# Current distribution on a resistive seed: Fourier–Bessel solution and its inversion

## Result

A cylindrical cell of radius $R$ has an insulated side wall, an equipotential anode at $z=L$ and a wafer at $z=0$. The seed has uniform sheet resistance $R_s$ and is contacted uniformly along its rim $r=R$. The electrolyte has uniform conductivity $\kappa$, and the interface has a constant area resistance $\rho>0$. The current density $i(r)$ counts as positive from electrolyte into seed, and $i_{\rm avg}$ is its area average. In the steady state

$$\frac{i(r)}{i_{\rm avg}}=1+\sum_{n\ge1}A_n\frac{J_0(k_nr)}{J_0(k_nR)},\qquad A_n=\frac{1}{1+\dfrac{k_n^2\rho}{R_s}+\dfrac{k_n\tanh k_nL}{\kappa R_s}},$$

where $x_n=k_nR$ are the positive zeros of $J_1$ in ascending order.

Multiplying $\rho$, $R_s$ and $1/\kappa$ by a common factor leaves every $A_n$ unchanged. The normalised profile therefore cannot fix their absolute scale; a separate value of $\kappa$ does.

## Proof

Let $\phi(r,z)$ be the electrolyte potential and $V(r)$ the seed potential. The premises read

$$\nabla^2\phi=0,\qquad i=\kappa\,\partial_z\phi|_{z=0},\qquad \phi(r,0)-V(r)=U_0+\rho i,\qquad \frac1r(rV')'=-R_si,$$

with constant $U_0$. All the current leaves through the rim, so $V'(R)=-R_si_{\rm avg}R/2$.

The constant and the functions $J_0(k_nr)$ form a complete orthogonal set on $0\le r\le R$ with weight $r$, and

$$\int_0^RJ_0^2(k_nr)\,r\,dr=\tfrac12R^2J_0^2(x_n).$$

Let $i_n,\phi_n,V_n$ be the coefficients of $J_0(k_nr)$.

**Electrolyte.** The insulated wall and $J_1(x_n)=0$ give $\phi_n''=k_n^2\phi_n$. The equipotential anode gives $\phi_n(L)=0$. Hence $\phi_n\propto\sinh k_n(L-z)$ and

$$\phi_n(0)=-\frac{\tanh k_nL}{\kappa k_n}\,i_n .$$

**Seed.** Multiply the seed equation by $J_0(k_nr)\,r$ and integrate by parts twice. The rim term $RJ_0(x_n)V'(R)$ remains, and division by the norm gives

$$V_n=\frac{R_s}{k_n^2}\left(i_n-\frac{i_{\rm avg}}{J_0(x_n)}\right).$$

**Interface.** The constant $U_0$ has no component for $n\ge1$, so $\phi_n(0)-V_n=\rho i_n$. Substitution gives $i_n=i_{\rm avg}A_n/J_0(x_n)$, which is the stated series. Since $1/|J_0(x_n)|$ grows as $n^{1/2}$ and $A_n$ falls as $n^{-2}$, the series converges uniformly. $\blacksquare$

## Inverse problem

A model nickel seed, 30 nm thick, lies on a 100 mm wafer that fills the cell's cross-section. The gap to the anode is 2 cm of a model sulfamate bath. The initial current-density map, taken before the deposit changes $R_s$, is projected onto the modes:

$$A_n=\frac{2}{R^2J_0(x_n)}\int_0^R\frac{i(r)}{i_{\rm avg}}J_0(k_nr)\,r\,dr .$$

The following readings are made for this exercise and rounded as data are.

| Quantity | Reading | Standard uncertainty |
|---|---|---|
| $A_1$ | 0.255 | 0.001 |
| $A_2$ | 0.128 | 0.001 |
| $A_3$ | 0.080 | 0.001 |
| $\kappa$ (S/m) | 8.0 | 0.1 |

The errors are independent; the dimensions are taken as exact. Find $R_s$, $\rho$ and the seed resistivity from $A_1$, $A_2$ and $\kappa$, and test the result on $A_3$.

## Solution

Define

$$a=\frac{\rho}{R_sR^2},\quad b=\frac1{\kappa R_sR},\quad g_n=x_n\tanh\frac{x_nL}{R},\quad y_n=\frac1{A_n}-1,\quad D=x_1^2g_2-x_2^2g_1 .$$

Then

$$a=\frac{y_1g_2-y_2g_1}{D},\qquad b=\frac{x_1^2y_2-x_2^2y_1}{D},\qquad R_s=\frac1{\kappa Rb},\qquad \rho=\frac{aR}{\kappa b}.$$

*Proof.* The mode formula is linear in the new unknowns, $y_n=ax_n^2+bg_n$, and its first two members give $a$ and $b$. The solution is unique: $g_n/x_n^2=\tanh(x_nL/R)/x_n$ decreases with $x_n$, so $D<0$. $\blacksquare$

The readings give $a=$ 0.0493 and $b=$ 0.630, hence

- sheet resistance $R_s=$ 3.97 Ω per square,
- interfacial resistance $\rho=$ 4.90 Ω cm²,
- seed resistivity, $R_s$ times thickness, 119 Ω nm.

These parameters predict $A_3=$ 0.0800, which differs from the reading by less than the reading's standard uncertainty.

The three amplitude readings are compared with the mode formula, drawn as a continuous function of $x_n$ for the values of $a$ and $b$ found above and $L/R=$ 0.4, and with the same formula when $a$ or $b$ is set to zero. The full curve passes through the first two readings by construction and also meets the third. At all three, leaving out the electrolyte resistance raises the amplitude more than leaving out the interfacial resistance; the order reverses near $x_n=b/a=$ 12.8.

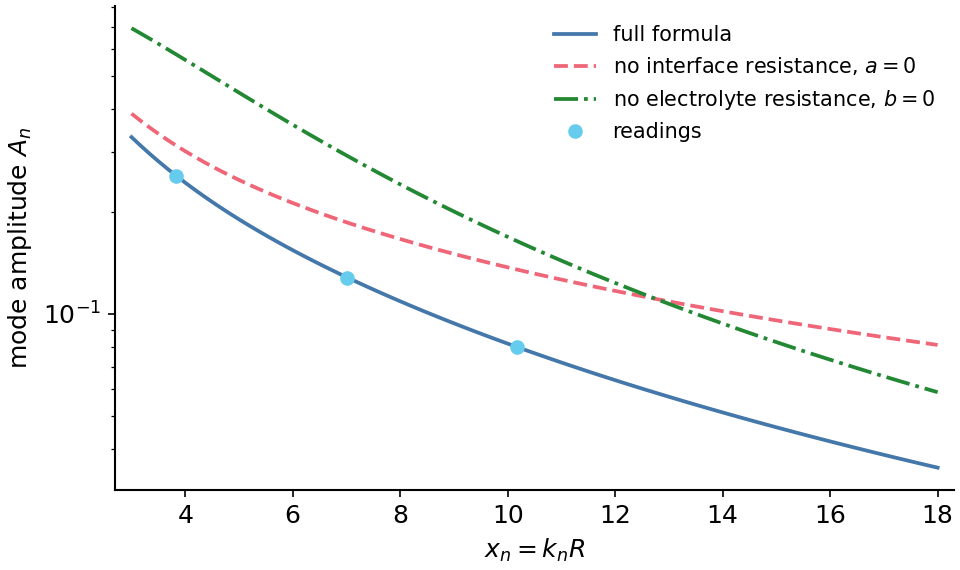

## How the errors carry through

To first order, with $s$ the uncertainty of each amplitude and $s_\kappa$ that of $\kappa$, both $f=R_s$ and $f=\rho$ obey

$$\left(\frac{s_f}{f}\right)^2=\left(\frac{s_\kappa}{\kappa}\right)^2+s^2\left(F_1^2+F_2^2\right),\qquad F_j=\frac{\partial\ln f}{\partial A_j},$$

| $f$ | $F_1$ | $F_2$ |
|---|---|---|
| $R_s$ | $-\dfrac{x_2^2}{DbA_1^2}$ | $\dfrac{x_1^2}{DbA_2^2}$ |
| $\rho$ | $-\dfrac{1}{DA_1^2}\left(\dfrac{g_2}{a}+\dfrac{x_2^2}{b}\right)$ | $\dfrac{1}{DA_2^2}\left(\dfrac{g_1}{a}+\dfrac{x_1^2}{b}\right)$ |

*Proof.* Since $dy_n=-dA_n/A_n^2$, differentiating the inversion formulas gives

$$da=\frac1D\left(-\frac{g_2\,dA_1}{A_1^2}+\frac{g_1\,dA_2}{A_2^2}\right),\qquad db=\frac1D\left(\frac{x_2^2\,dA_1}{A_1^2}-\frac{x_1^2\,dA_2}{A_2^2}\right).$$

Insert these into $d\ln R_s=-d\ln\kappa-d\ln b$ and $d\ln\rho=d\ln a-d\ln b-d\ln\kappa$, collect the terms in each $dA_j$, and add the variances of the independent errors. $\blacksquare$

For $a,b>0$ the two terms in each bracket for $\rho$ add, so $\rho$ has a larger relative uncertainty than $R_s$. The readings give

- $s_{R_s}=$ 0.12 Ω per square, or 3.0 %,
- $s_\rho=$ 0.47 Ω cm², or 9.7 %.

With the thickness exact, the seed resistivity has the same relative uncertainty as $R_s$.